# Laplace's method with the first correction

## Premises and notation

I want the behaviour, for large positive $N$, of

$$L(N)=\int_a^b g(x)\,e^{-Nh(x)}\,dx, \tag{1}$$

including the first correction in $1/N$. I work from three premises.

1. The interval $[a,b]$ is finite. The functions $g$ and $h$ are real, infinitely differentiable on it, and independent of $N$.
2. The function $h$ takes its least value on $[a,b]$ at a single point $x_0$.
3. Either $x_0$ is an interior point with $h''(x_0)>0$, or it is an endpoint with $h'(x_0)\neq0$.

Subscripts on $g$ and $h$ denote derivatives at the minimum: $g_k=g^{(k)}(x_0)$ and $h_k=h^{(k)}(x_0)$. By $O(N^{-p})$ I mean a quantity bounded in magnitude by a constant times $N^{-p}$ for all sufficiently large $N$. The constant may depend on $g$, $h$ and the interval.

## Step 1: confine the integral to the minimum

Let $U$ be a small interval that contains $x_0$, is open relative to $[a,b]$, and does not depend on $N$. The rest of $[a,b]$ is compact. By premise 2 the continuous function $h-h_0$ is positive there, so it has a positive lower bound $\eta$. Therefore

$$\left|\int_{[a,b]\setminus U} g\,e^{-Nh}\,dx\right|\le (b-a)\,\max|g|\;e^{-Nh_0}\,e^{-N\eta}. \tag{2}$$

Since $N^pe^{-N\eta}\to0$ for every $p$, this part is $e^{-Nh_0}\,O(N^{-p})$ for every $p$. It contributes to no coefficient of an expansion in powers of $1/N$, and I am free to choose $U$ to suit the next step.

## Step 2: make the exponent quadratic

I take the interior case first, where $h_1=0$ because $x_0$ is a minimum. With $y=x-x_0$, Taylor's theorem with the integral remainder gives

$$h(x)-h_0=\tfrac12h_2\,y^2\,w(y),\qquad w(y)=\frac{2}{h_2}\int_0^1(1-s)\,h''(x_0+sy)\,ds .$$

The function $w$ is smooth and $w(0)=1$, so $w$ is positive near $y=0$. Hence $u=y\sqrt{w(y)}$ is smooth there, with $du/dy=1$ at the origin. By the inverse function theorem it has a smooth increasing inverse $y(u)$ on some interval $|u|\le\delta$. In the new variable

$$h(x_0+y(u))-h_0=\tfrac12h_2u^2. \tag{3}$$

I choose for $U$ the image of $|u|<\delta$ and abbreviate $\lambda=Nh_2$. The substitution turns the integral over $U$ into

$$\int_U g\,e^{-Nh}\,dx=e^{-Nh_0}\int_{-\delta}^{\delta}G(u)\,e^{-\lambda u^2/2}\,du,\qquad G(u)=g(x_0+y(u))\,y'(u). \tag{4}$$

The weight is now a Gaussian, and the smooth amplitude $G$ does not depend on $N$.

## Step 3: integrate term by term, with a bound

Taylor's theorem gives

$$G(u)=\gamma_0+\gamma_1u+\gamma_2u^2+\gamma_3u^3+\rho(u),\qquad |\rho(u)|\le Mu^4,$$

where $M$ is the maximum of $|G^{(4)}|/24$ on $|u|\le\delta$. The odd powers integrate to zero over this symmetric interval.

For the even powers I start from the Gaussian integral and apply $-2\,d/d\lambda$ once and twice:

$$\int_{-\infty}^{\infty}\{1,\;u^2,\;u^4\}\,e^{-\lambda u^2/2}\,du=\sqrt{\frac{2\pi}{\lambda}}\;\left\{1,\;\frac1\lambda,\;\frac3{\lambda^2}\right\}. \tag{5}$$

To use these moments I must move the limits from $\pm\delta$ to $\pm\infty$. For $|u|\ge\delta$,

$$e^{-\lambda u^2/2}\le e^{-\lambda\delta^2/4}\,e^{-\lambda u^2/4},$$

so each added tail is at most $e^{-\lambda\delta^2/4}$ times a Gaussian moment that decreases with $\lambda$. Like (2), it is $O(N^{-p})$ for every $p$.

By the last moment in (5), the integral of $\rho$ against the Gaussian is at most $3M\lambda^{-2}\sqrt{2\pi/\lambda}$ in magnitude. Collecting this bound with (2), (4) and (5), I have

$$L(N)=e^{-Nh_0}\sqrt{\frac{2\pi}{Nh_2}}\left[\gamma_0+\frac{\gamma_2}{Nh_2}+O(N^{-2})\right]. \tag{6}$$

## Step 4: find the coefficients

Because $G$ contains $y'(u)$, finding $\gamma_2$ requires $y(u)$ through third order. I write

$$y=u+c_2u^2+c_3u^3+O(u^4),$$

whose powers, through $u^4$, are

$$y^2=u^2+2c_2u^3+(c_2^2+2c_3)u^4,\qquad y^3=u^3+3c_2u^4,\qquad y^4=u^4 .$$

I insert these into the Taylor expansion of (3),

$$\tfrac12h_2y^2+\tfrac16h_3y^3+\tfrac1{24}h_4y^4+O(y^5)=\tfrac12h_2u^2 .$$

The $u^2$ terms agree. The coefficients of $u^3$ and $u^4$ on the left must vanish:

$$h_2c_2+\frac{h_3}{6}=0,\qquad \frac{h_2}{2}\,(c_2^2+2c_3)+\frac{h_3c_2}{2}+\frac{h_4}{24}=0 .$$

The first equation gives $c_2$, and the second then gives $c_3$:

$$c_2=-\frac{h_3}{6h_2},\qquad c_3=-\frac{h_3^2}{72h_2^2}+\frac{h_3^2}{12h_2^2}-\frac{h_4}{24h_2}=\frac{5h_3^2}{72h_2^2}-\frac{h_4}{24h_2}. \tag{7}$$

The two factors of $G$ are

$$g(x_0+y(u))=g_0+g_1u+\left(g_1c_2+\tfrac12g_2\right)u^2+O(u^3),$$

$$y'(u)=1+2c_2u+3c_3u^2+O(u^3).$$

Multiplying them, I find $\gamma_0=g_0$ and

$$\gamma_2=\tfrac12g_2+3c_2g_1+3c_3g_0=\frac{g_2}{2}-\frac{g_1h_3}{2h_2}-\frac{g_0h_4}{8h_2}+\frac{5g_0h_3^2}{24h_2^2}. \tag{8}$$

## Step 5: the interior result

For $g_0\neq0$ I substitute (8) into (6) and take out the factor $g_0$:

$$\boxed{L(N)=g_0\,e^{-Nh_0}\sqrt{\frac{2\pi}{Nh_2}}\left[1+\frac{C}{N}+O(N^{-2})\right]} \tag{9}$$

with

$$C=\frac{g_2}{2g_0h_2}-\frac{g_1h_3}{2g_0h_2^2}-\frac{h_4}{8h_2^2}+\frac{5h_3^2}{24h_2^3}. \tag{10}$$

This holds under premises 1 and 2 for an interior minimum with $h_2>0$. For $g_0=0$ the result is (6) with (8), since neither involves division by $g_0$.

If $h$ reaches its least value at finitely many interior points, each with positive second derivative, I cut the interval between them. Each piece then satisfies the premises, and the contributions add.

## Step 6: a minimum at an endpoint

Let $x_0=a$. A nonzero slope at a minimum on the left end must be positive, so $h_1>0$. The variable $t=h(x)-h_0$ then has a smooth inverse $x(t)$ on some interval $0\le t\le\tau$. I choose for $U$ the image of $0\le t<\tau$ and obtain

$$\int_U g\,e^{-Nh}\,dx=e^{-Nh_0}\int_0^\tau K(t)\,e^{-Nt}\,dt,\qquad K(t)=\frac{g(x(t))}{h'(x(t))}.$$

The chain rule, $d/dt=(1/h')\,d/dx$, gives

$$K(0)=\frac{g_0}{h_1},\qquad K'(0)=\frac{g_1}{h_1^2}-\frac{g_0h_2}{h_1^3}.$$

By Taylor's theorem $K$ differs from $K(0)+K'(0)\,t$ by at most $M_Kt^2$, where $M_K$ is the maximum of $|K''|/2$ on $[0,\tau]$. The moments I need are

$$\int_0^\infty t^ke^{-Nt}\,dt=\frac{k!}{N^{k+1}} .$$

Extending the upper limit to infinity adds exponentially small tails, because $e^{-Nt}\le e^{-N\tau/2}e^{-Nt/2}$ for $t\ge\tau$. The Taylor remainder contributes at most $2M_K/N^3$. Together with (2), this yields

$$L(N)=e^{-Nh_0}\left[\frac{K(0)}{N}+\frac{K'(0)}{N^2}+O(N^{-3})\right].$$

For $x_0=b$, where $h_1<0$, the reflection $x\to-x$ moves the minimum to the left end. It reverses the signs of $g_1$ and $h_1$ and leaves $g_0$, $h_2$ and $g_1/h_1$ unchanged. For either endpoint, with $g_0\neq0$, I therefore have

$$\boxed{L(N)=\frac{g_0\,e^{-Nh_0}}{N|h_1|}\left[1+\frac1N\left(\frac{g_1}{g_0h_1}-\frac{h_2}{h_1^2}\right)+O(N^{-2})\right]} \tag{11}$$

## Illustration: hindered rotation in an ethane-type molecule

I model an ethane-type molecule, such as the process gas $\mathrm{C_2F_6}$, by one torsion angle $\phi$ between its two end groups. I assume classical statistical mechanics, a constant moment of inertia, and the threefold potential

$$V(\phi)=\tfrac12V_3\,(1-\cos3\phi),$$

with an assumed barrier $V_3$ of 150 meV. All numbers below belong to this model.

Let $Q$ be the partition function of the hindered rotor divided by that of the free rotor with the same moment of inertia. The momentum integral and the symmetry number cancel in this ratio. The three wells contribute equally, so

$$Q=\frac{3}{2\pi}\int_{-\pi/3}^{\pi/3}e^{-Nh(\phi)}\,d\phi,\qquad h=\tfrac12(1-\cos3\phi),\qquad N=\frac{V_3}{k_BT}.$$

On this interval $h$ has a single minimum, at $\phi=0$. There $h_0=0$, $h_2=9/2$, $h_3=0$ and $h_4=-81/2$, while $g=1$. Equation (10) reduces to $C=-h_4/(8h_2^2)=1/4$, and (9) gives the leading and corrected approximations

$$Q_{\rm lead}=\frac{1}{\sqrt{\pi N}},\qquad Q_{\rm corr}=\frac{1}{\sqrt{\pi N}}\left(1+\frac1{4N}\right). \tag{12}$$

**A check on all four terms.** The value of the integral does not depend on the coordinate, so $C$ must again be $1/4$ in the skew coordinate $z=e^{3\phi}-1$. In that coordinate

$$g=\frac{1}{3(1+z)},\qquad h=\tfrac12\left[1-\cos\ln(1+z)\right]=\tfrac14z^2-\tfrac14z^3+\tfrac5{24}z^4+O(z^5).$$

I read off $g_1/g_0=-1$, $g_2/g_0=2$, $h_2=1/2$, $h_3=-3/2$ and $h_4=5$. The four terms of (10), in order, sum to

$$C=2-3-\tfrac52+\tfrac{15}4=\tfrac14 ,$$

as required.

**The remainder.** Returning to $\phi$, I have $h=\sin^2(3\phi/2)$, so (3) is solved by $u=\tfrac23\sin(3\phi/2)$. The amplitude is

$$G(u)=\left(1-\tfrac94u^2\right)^{-1/2}=1+\tfrac98u^2+\tfrac38\left(\tfrac94\right)^2u^4+O(u^6).$$

Carrying Step 3 one even order further, with $\lambda=9N/2$, adds the term $\tfrac38(9/4)^2\cdot3/\lambda^2=9/(32N^2)$ to the bracket and leaves $O(N^{-3})$. The scaled remainder

$$r=N^2\,\frac{Q-Q_{\rm corr}}{Q_{\rm lead}}$$

therefore tends to $9/32$, or 0.281, as $N\to\infty$.

**The numbers.** The modified Bessel function has the integral representation $I_0(\xi)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{\xi\cos\theta}\,d\theta$. Setting $\theta=3\phi$ gives the closed form

$$Q=e^{-N/2}\,I_0(N/2),$$

which I compare with (12) at four temperatures.

| $T$ (K) | $N$ | $Q$ | $Q_{\rm lead}$ | $Q_{\rm corr}$ | $r$ |
|---|---|---|---|---|---|
| 300 | 5.80 | 0.24770 | 0.23422 | 0.24431 | 0.487 |
| 200 | 8.70 | 0.19774 | 0.19124 | 0.19673 | 0.399 |
| 150 | 11.6 | 0.16962 | 0.16562 | 0.16919 | 0.355 |
| 100 | 17.4 | 0.13731 | 0.13523 | 0.13717 | 0.323 |

In every row $Q_{\rm lead}<Q_{\rm corr}<Q$, and $r$ falls toward $9/32$ down the table. At 300 K the first correction reduces the relative error of the model's partition function from 5.4 % to 1.4 %. At 100 K it reduces it from 1.5 % to 0.10 %.

Compared with the closed form $Q$, the corrected approximation is closer than the leading one over the whole range of the plot, which shows both relative errors against $N$ on logarithmic axes. As $N$ grows, each error approaches the first term that its approximation omits, $1/(4N)$ for $Q_{\rm lead}$ and $9/(32N^2)$ for $Q_{\rm corr}$, so the correction steepens the limiting slope from $-1$ to $-2$. The table covers the part from $N$ = 5.80 at 300 K to $N$ = 17.4 at 100 K.

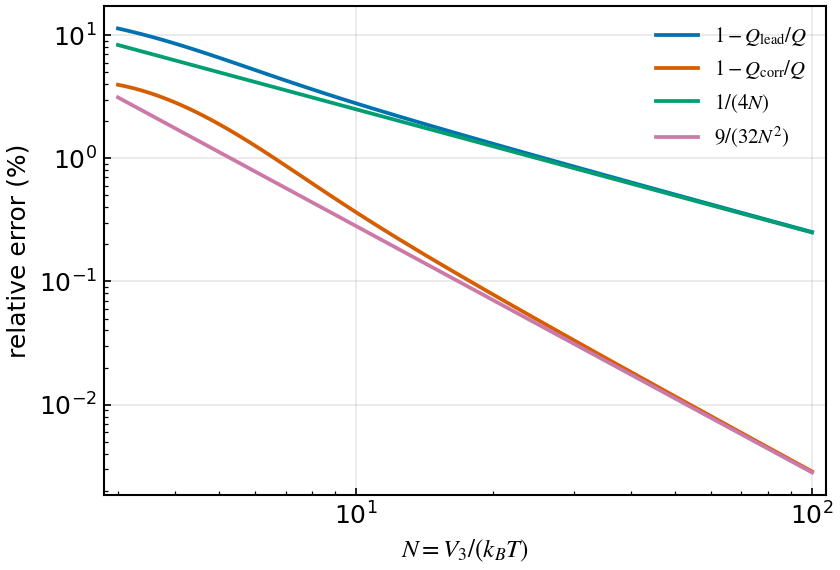

